\section{Radiation admittance of a uniform interdigital transducer}

A voltage applied to an interdigital transducer charges its electrodes and launches surface waves. The waves return a potential to the same electrodes, and the current that this potential draws defines the radiation admittance $Y_a=G_a+jB_a$. For $N$ identical electrode pairs without internal reflections, $Y_a$ near the synchronous frequency $f_0$ is a function of one variable,
\begin{equation}
X=\pi N\,\frac{f-f_0}{f_0}. \label{eq:X}
\end{equation}

\subsection{Premises and conventions}

Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$, so a capacitor has positive susceptance. The surface lies along $x$, the aperture is $W$, and fields do not vary across the aperture. The premises are as follows.

\begin{enumerate}
\item The electrodes are perfectly conducting, infinitely thin and massless. They cause no mechanical reflection.
\item Each period of length $L$ holds one electrode of each polarity. All electrodes have width $L/4$ and all gaps have width $L/4$. The wave velocity $v$ does not depend on frequency, so $k=\omega/v$, and $f_0=v/L$.
\item A surface charge density $\sigma(x)$ produces the surface potential
\begin{equation}
\phi(x)=\int\left[G_e(x-x')+G_s(x-x')\right]\sigma(x')\,dx'. \label{eq:green}
\end{equation}
The electrostatic kernel $G_e$ is even. It turns a charge harmonic of wavenumber $q$ into a potential harmonic with the factor $1/(\varepsilon|q|)$, where $\varepsilon$ is the sum of the effective permittivities above and below the surface. The surface-wave kernel is
\begin{equation}
G_s(x)=j\Gamma e^{-jk|x|},\qquad \Gamma=\frac{\kappa^2}{2\varepsilon}, \label{eq:gs}
\end{equation}
which describes undamped waves leaving the source on both sides. The second relation defines the coupling constant $\kappa^2>0$. Bulk waves are left out.
\item The admittance is taken to first order in $\kappa^2$.
\item The total charge on the transducer is zero. In each of the $N$ periods the electrostatic charge density is that of an infinite periodic array.
\end{enumerate}

\subsection{Admittance as a double integral over charge}

Let the two sets of electrodes differ in potential by $V$. Let $p(x)=+\tfrac12$ on the electrodes of the first set and $p(x)=-\tfrac12$ on those of the second. The electrostatic density per unit voltage, $\rho_e(x)$, satisfies on all electrodes
\begin{equation}
\int G_e(x-x')\rho_e(x')\,dx'=p(x)+c_0, \label{eq:rhoe}
\end{equation}
where $c_0$ is a common constant. With the waves included, the density is $\sigma=V\rho_e+\sigma_1$, where $\sigma_1$ is of first order in $\kappa^2$. The potential difference is still $V$, so the first-order part of the potential is a constant $c_1$ on the electrodes:
\begin{equation}
\int G_e(x-x')\sigma_1(x')\,dx'+V\int G_s(x-x')\rho_e(x')\,dx'=c_1. \label{eq:first}
\end{equation}
Multiply by $\rho_e(x)$ and integrate. The right side vanishes because $\rho_e$ has zero total charge. In the first term the evenness of $G_e$ lets the two densities change places, and \eqref{eq:rhoe} then gives
\begin{equation}
\int \sigma_1(x)\left[p(x)+c_0\right]dx=\int\sigma_1(x)\,p(x)\,dx=\frac{Q_1}{W}.
\end{equation}
Here $Q_1$ is the first-order charge on the first set. The constant $c_0$ drops out because $\sigma_1$ is neutral, and the last equality holds because the second set carries $-Q_1$. Hence
\begin{equation}
Q_1=-VW\iint\rho_e(x)\,G_s(x-x')\,\rho_e(x')\,dx\,dx'.
\end{equation}
The current into the first set is $j\omega Q_1$. With \eqref{eq:gs} and $-j\cdot j=1$,
\begin{equation}
Y_a=\frac{j\omega Q_1}{V}=\omega\Gamma W\iint\rho_e(x)\rho_e(x')\,e^{-jk|x-x'|}\,dx\,dx'. \label{eq:Ydouble}
\end{equation}
The real part of the double integral is $\left|\int\rho_e e^{jkx}dx\right|^2$, so $G_a\ge0$: the waves carry power away from the transducer.

\subsection{Sum over the electrode pairs}

Let $\rho_p(x)$ be the density in one period and $\bar\rho_p(k)=\int\rho_p(x)e^{jkx}dx$. Number the periods by $m$ and $n$. For $m\neq n$ the charges do not overlap, so $|x-x'|$ has a fixed sign and the double integral factorises into
\begin{equation}
|\bar\rho_p(k)|^2e^{-jkL|m-n|}.
\end{equation}
For $m=n$ it equals $|\bar\rho_p(k)|^2-jb(k)$, with
\begin{equation}
b(k)=\iint\rho_p(x)\rho_p(x')\sin\!\left(k|x-x'|\right)dx\,dx'.
\end{equation}
There are $2(N-s)$ ordered pairs of periods with $|m-n|=s\geq1$. Therefore
\begin{equation}
Y_a=\omega\Gamma W\left\{|\bar\rho_p(k)|^2S_N-jN\,b(k)\right\},\quad
S_N=N+2\sum_{s=1}^{N-1}(N-s)e^{-jksL}. \label{eq:sum}
\end{equation}
From $f_0=v/L$ and \eqref{eq:X}, $kL=2\pi f/f_0=2\pi+2X/N$. The part $2\pi s$ of each phase has no effect, and
\begin{equation}
\frac{S_N}{N^2}=\frac1N+\frac2N\sum_{s=1}^{N-1}\left(1-\frac sN\right)e^{-2jXs/N}. \label{eq:riemann}
\end{equation}

Now let $N$ grow at fixed $X$. The sum in \eqref{eq:riemann} is a Riemann sum with step $1/N$, and the separate term $1/N$ vanishes. Since $|b|\le\left(\int|\rho_p|dx\right)^2$ does not grow with $N$, the term $Nb$ in \eqref{eq:sum} vanishes after division by $N^2$. Finally $f\to f_0$ and $k\to k_0=2\pi/L$, so the slowly varying prefactor takes its value at $f_0$. To leading order in $N$,
\begin{equation}
Y_a=G_0F(X),\qquad F(X)=2\int_0^1(1-u)e^{-2jXu}\,du, \label{eq:F}
\end{equation}
\begin{equation}
G_0=2\pi f_0\,\Gamma W N^2|\bar\rho_p(k_0)|^2. \label{eq:G0def}
\end{equation}

\subsection{Conductance and susceptance}

With $a=2jX$, integration by parts gives
\begin{equation}
\int_0^1(1-u)e^{-au}\,du=\frac1a-\frac1a\int_0^1e^{-au}\,du=\frac1a-\frac{1-e^{-a}}{a^2}.
\end{equation}
Since $a^2=-4X^2$,
\begin{equation}
F(X)=-\frac jX+\frac{1-e^{-2jX}}{2X^2}. \label{eq:Fclosed}
\end{equation}
Insert $e^{-2jX}=\cos2X-j\sin2X$ and $1-\cos2X=2\sin^2X$, and separate the parts:
\begin{equation}
\boxed{\;G_a=G_0\left(\frac{\sin X}{X}\right)^2,\qquad
B_a=G_0\,\frac{\sin2X-2X}{2X^2}\;} \label{eq:result}
\end{equation}
At $X=0$ the limits are $G_a=G_0$ and $B_a=0$. Because $\sin2X<2X$ for $X>0$ and $B_a$ is odd, the radiation susceptance is inductive above $f_0$ and capacitive below it. The first zeros of $G_a$ lie at $X=\pm\pi$, that is, at $f-f_0=\pm f_0/N$.

$X$ is varied across the main lobe of the conductance, and $G_a$ and $B_a$ are plotted in units of $G_0$, so that no other parameter enters. The conductance peaks at $X=0$, where the susceptance changes sign from capacitive to inductive. At the first zeros of $G_a$ the susceptance is still appreciable.

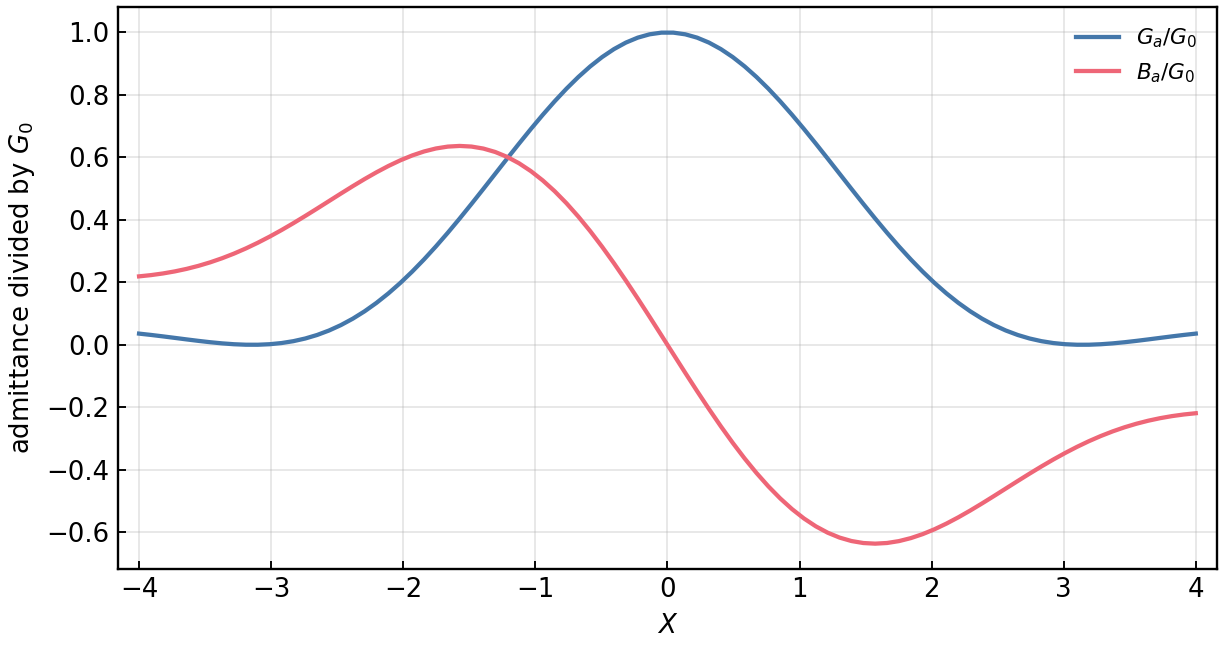

\subsection{Causality and the Hilbert transform}

By \eqref{eq:X}, the phase in \eqref{eq:F} is $2Xu=2\pi(f-f_0)\tau$ with $\tau=Nu/f_0$. Thus $F$ is a superposition of delays $0\le\tau\le N/f_0$, and no response precedes its cause. For complex $X$ in the lower half-plane $|e^{-2jXu}|\le1$, so $F$ is analytic there. By \eqref{eq:Fclosed} it also tends to zero as $|X|\to\infty$ in that half-plane.

Integrate $F(X')/(X'-X)$ along the real axis, passing below the pole at $X'=X$ on a small semicircle, and close the path by a large arc in the lower half-plane. The path encloses no singularity and the large arc contributes nothing in the limit. The small semicircle runs counterclockwise from angle $\pi$ to $2\pi$ about the pole and contributes $j\pi F(X)$. Hence
\begin{equation}
\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{F(X')}{X'-X}\,dX'=-j\pi F(X).
\end{equation}
Multiply by $G_0$ and take the real part:
\begin{equation}
B_a(X)=\frac1\pi\,\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{G_a(X')}{X'-X}\,dX'. \label{eq:hilbert}
\end{equation}
The argument used analyticity and decay in the lower half-plane and no other property of $F$. Under these two conditions the conductance determines the susceptance. The sign in \eqref{eq:hilbert} belongs to the convention $e^{j\omega t}$.

\subsection{The peak conductance}

It remains to find $\bar\rho_p(k_0)$. Put $\theta=k_0x$, with the origin at the centre of a positive electrode, which then covers $|\theta|<\pi/4$. Consider
\begin{equation}
h(\theta)=\frac{e^{j\theta}}{\sqrt{1+e^{4j\theta}}}=\sum_{m=0}^{\infty}c_m e^{j(4m+1)\theta},\qquad c_0=1, \label{eq:h}
\end{equation}
where $c_m$ are the binomial coefficients of $(1+z)^{-1/2}$ and the root has positive real part. Since $1+e^{4j\theta}=2e^{2j\theta}\cos2\theta$,
\begin{equation}
h=\frac{1}{\sqrt{2\cos2\theta}}\ \ \left(|\theta|<\tfrac{\pi}{4}\right),\qquad
h=\frac{j}{\sqrt{2|\cos2\theta|}}\ \ \left(\tfrac{\pi}{4}<\theta<\tfrac{3\pi}{4}\right),
\end{equation}
and $h(\theta+\pi)=-h(\theta)$. Take the density $\rho_e=A\,\mathrm{Re}\,h$. It vanishes in the gaps, as it must. By the third premise its potential is
\begin{equation}
\phi=\frac{A}{\varepsilon k_0}\sum_{m=0}^{\infty}\frac{c_m}{4m+1}\cos\left[(4m+1)\theta\right],\qquad
\frac{d\phi}{d\theta}=-\frac{A}{\varepsilon k_0}\,\mathrm{Im}\,h.
\end{equation}
The derivative is zero on the electrodes, so each electrode is an equipotential, and neighbouring electrodes have opposite potentials. Setting $\phi(0)=\tfrac12$ fixes $A$:
\begin{equation}
A=\frac{\varepsilon k_0}{2J},\qquad J=\sum_{m=0}^{\infty}\frac{c_m}{4m+1}=\int_0^1\frac{dt}{\sqrt{1+t^4}}.
\end{equation}

The charge on one positive electrode, per unit voltage and aperture, follows by integrating the series over $|\theta|<\pi/2$, where the gaps add nothing. Each cosine gives $2/(4m+1)$, so the charge is $2AJ/k_0=\varepsilon$. The capacitance per pair is therefore $C_s=\varepsilon W$, and the static capacitance is $C_T=NC_s$.

In $\bar\rho_p(k_0)$ the harmonic $m=0$ alone survives the integration over a period:
\begin{equation}
\bar\rho_p(k_0)=\frac{AL}{2}=\frac{\pi A}{k_0}=\frac{\pi\varepsilon}{2J}.
\end{equation}
With $\Gamma=\kappa^2/(2\varepsilon)$, equation \eqref{eq:G0def} becomes
\begin{equation}
G_0=\frac{\pi^3}{4J^2}\,\kappa^2f_0C_sN^2. \label{eq:G0}
\end{equation}
The coefficient $\pi^3/(4J^2)$ is 9.020. The complete transducer admittance is
\begin{equation}
Y=G_a+j\left(\omega C_T+B_a\right). \label{eq:total}
\end{equation}

\subsection{Numerical illustration}

Take a model transducer with $N=10$ pairs, $f_0=100$ MHz and $W=1$ mm on a piezoelectric half-space. The substrate parameters are assumed: $v=3500$ m/s, $\kappa^2=0.05$ and $\varepsilon=50\,\varepsilon_0$. The results belong to this model.

The period is $L=v/f_0=35$ µm, and each electrode is 8.75 µm wide. The capacitance per pair is $C_s=0.443$ pF, so $C_T=4.43$ pF. Equation \eqref{eq:G0} gives
\begin{equation}
G_0=2.00\ \mathrm{mS}.
\end{equation}
At $f=103$ MHz, equation \eqref{eq:X} gives $X=0.942$, and \eqref{eq:result} yields
\begin{equation}
G_a=1.47\ \mathrm{mS},\qquad B_a=-1.05\ \mathrm{mS}.
\end{equation}
The static capacitance contributes $\omega C_T=2.87$ mS, so the total susceptance in \eqref{eq:total} is 1.82 mS. The first zeros of $G_a$ lie 10 MHz on either side of $f_0$.

The effect of replacing the sum \eqref{eq:riemann} by an integral can be read off at the same $X$. The finite sum has real part 0.7390 and imaginary part −0.5210, while the integral $F(X)$ has real part 0.7368 and imaginary part −0.5257.